# Three energy scales in the curvature of a Dirac-Hartree-Fock solution

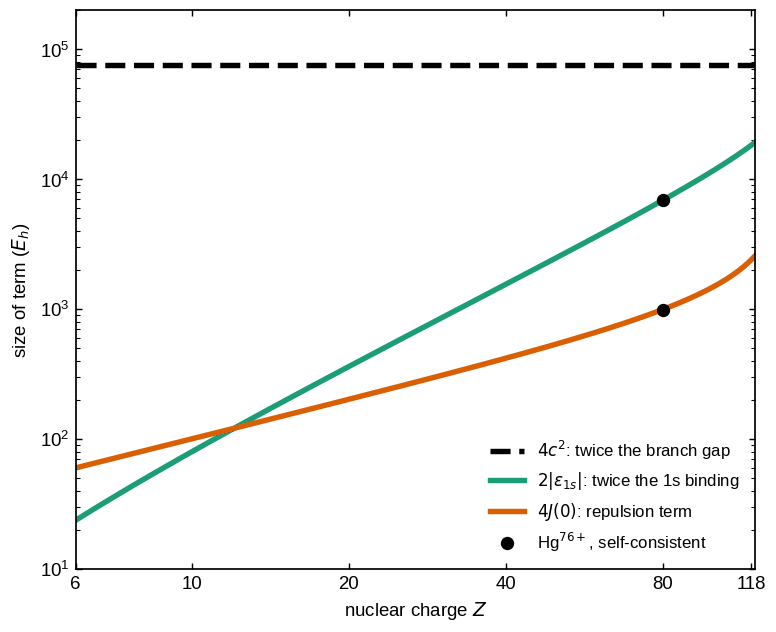

Take a four-electron ion, $1s^22s^2$, with a point nucleus of charge $Z$. Mix its occupied spinors slightly with negative-energy ones. To second order, the energy's curvature along any such rotation is at most

$$-4c^2+2|\varepsilon_{1s}|+4J(0),$$

where $\varepsilon_{1s}$ is the $1s$ orbital energy and $J(0)$ the electrons' repulsion potential at the nucleus. The figure shows the size of each term.

**The flat line.** Moving an electron down to the negative branch releases about $2c^2$. A rotation by $\theta$ moves a fraction $\sin^2\theta$ of it, and the curvature of $\sin^2\theta$ at zero is 2. Hence $4c^2$, whatever the nucleus.

**The teal curve.** Binding makes the drop smaller. A hydrogen-like $1s$ level lies at $-Z^2/2$, and the other three electrons raise it by $sZ$, with $s\approx1.02$ in first order. So $2|\varepsilon_{1s}|\approx Z^2-2sZ$.

**The orange curve.** The rotation also displaces charge, whose self-repulsion adds at most $4J(0)$ to the curvature. Each electron contributes $\langle1/r\rangle$ to $J(0)$: $Z$ for $1s$, $Z/4$ for $2s$. Two of each give $4J(0)\approx10Z$.

**The crossing.** Equating the two estimates gives $Z=10+2s$. Find the crossing on the axis: half its distance from the tick at 10 is the screening coefficient $s$ of the $1s$ level. To its left, repulsion is the larger correction; to its right, binding is.

**The upward bend.** Relativity replaces $Z^2/2$ by $c^2(1-g)$, with $g=\sqrt{1-Z^2/c^2}$. Since $\langle1/r\rangle$ is the derivative of this binding energy with respect to $Z$, it becomes $Z/g$ for $1s$. As $Z$ approaches $c\approx137$, the energy stays finite while its derivative diverges. Relativity therefore acts more strongly on the smaller term. At $Z=118$ the straight-line law $10Z$ gives 1180 $E_h$; the orange curve is at about twice that. The teal curve is only about a third above its nonrelativistic estimate.

**The scale.** At $Z=6$ the two corrections together are about 0.1% of $4c^2$, so the branch gap alone suffices. For mercury, add the heights of the two black dots and divide by the dashed level: the result is about a tenth, no longer negligible but far from decisive. The dots come from a self-consistent calculation in a finite basis, and they support the hydrogen-like estimates behind the curves. At the right edge the share is still below a third.

The curvature bound thus stays negative throughout the range drawn: the solution is a local energy maximum against mixing with the negative branch. Binding alone could never reverse this for a point nucleus, because $2|\varepsilon_{1s}|$ stays below $2c^2$, half the dashed level.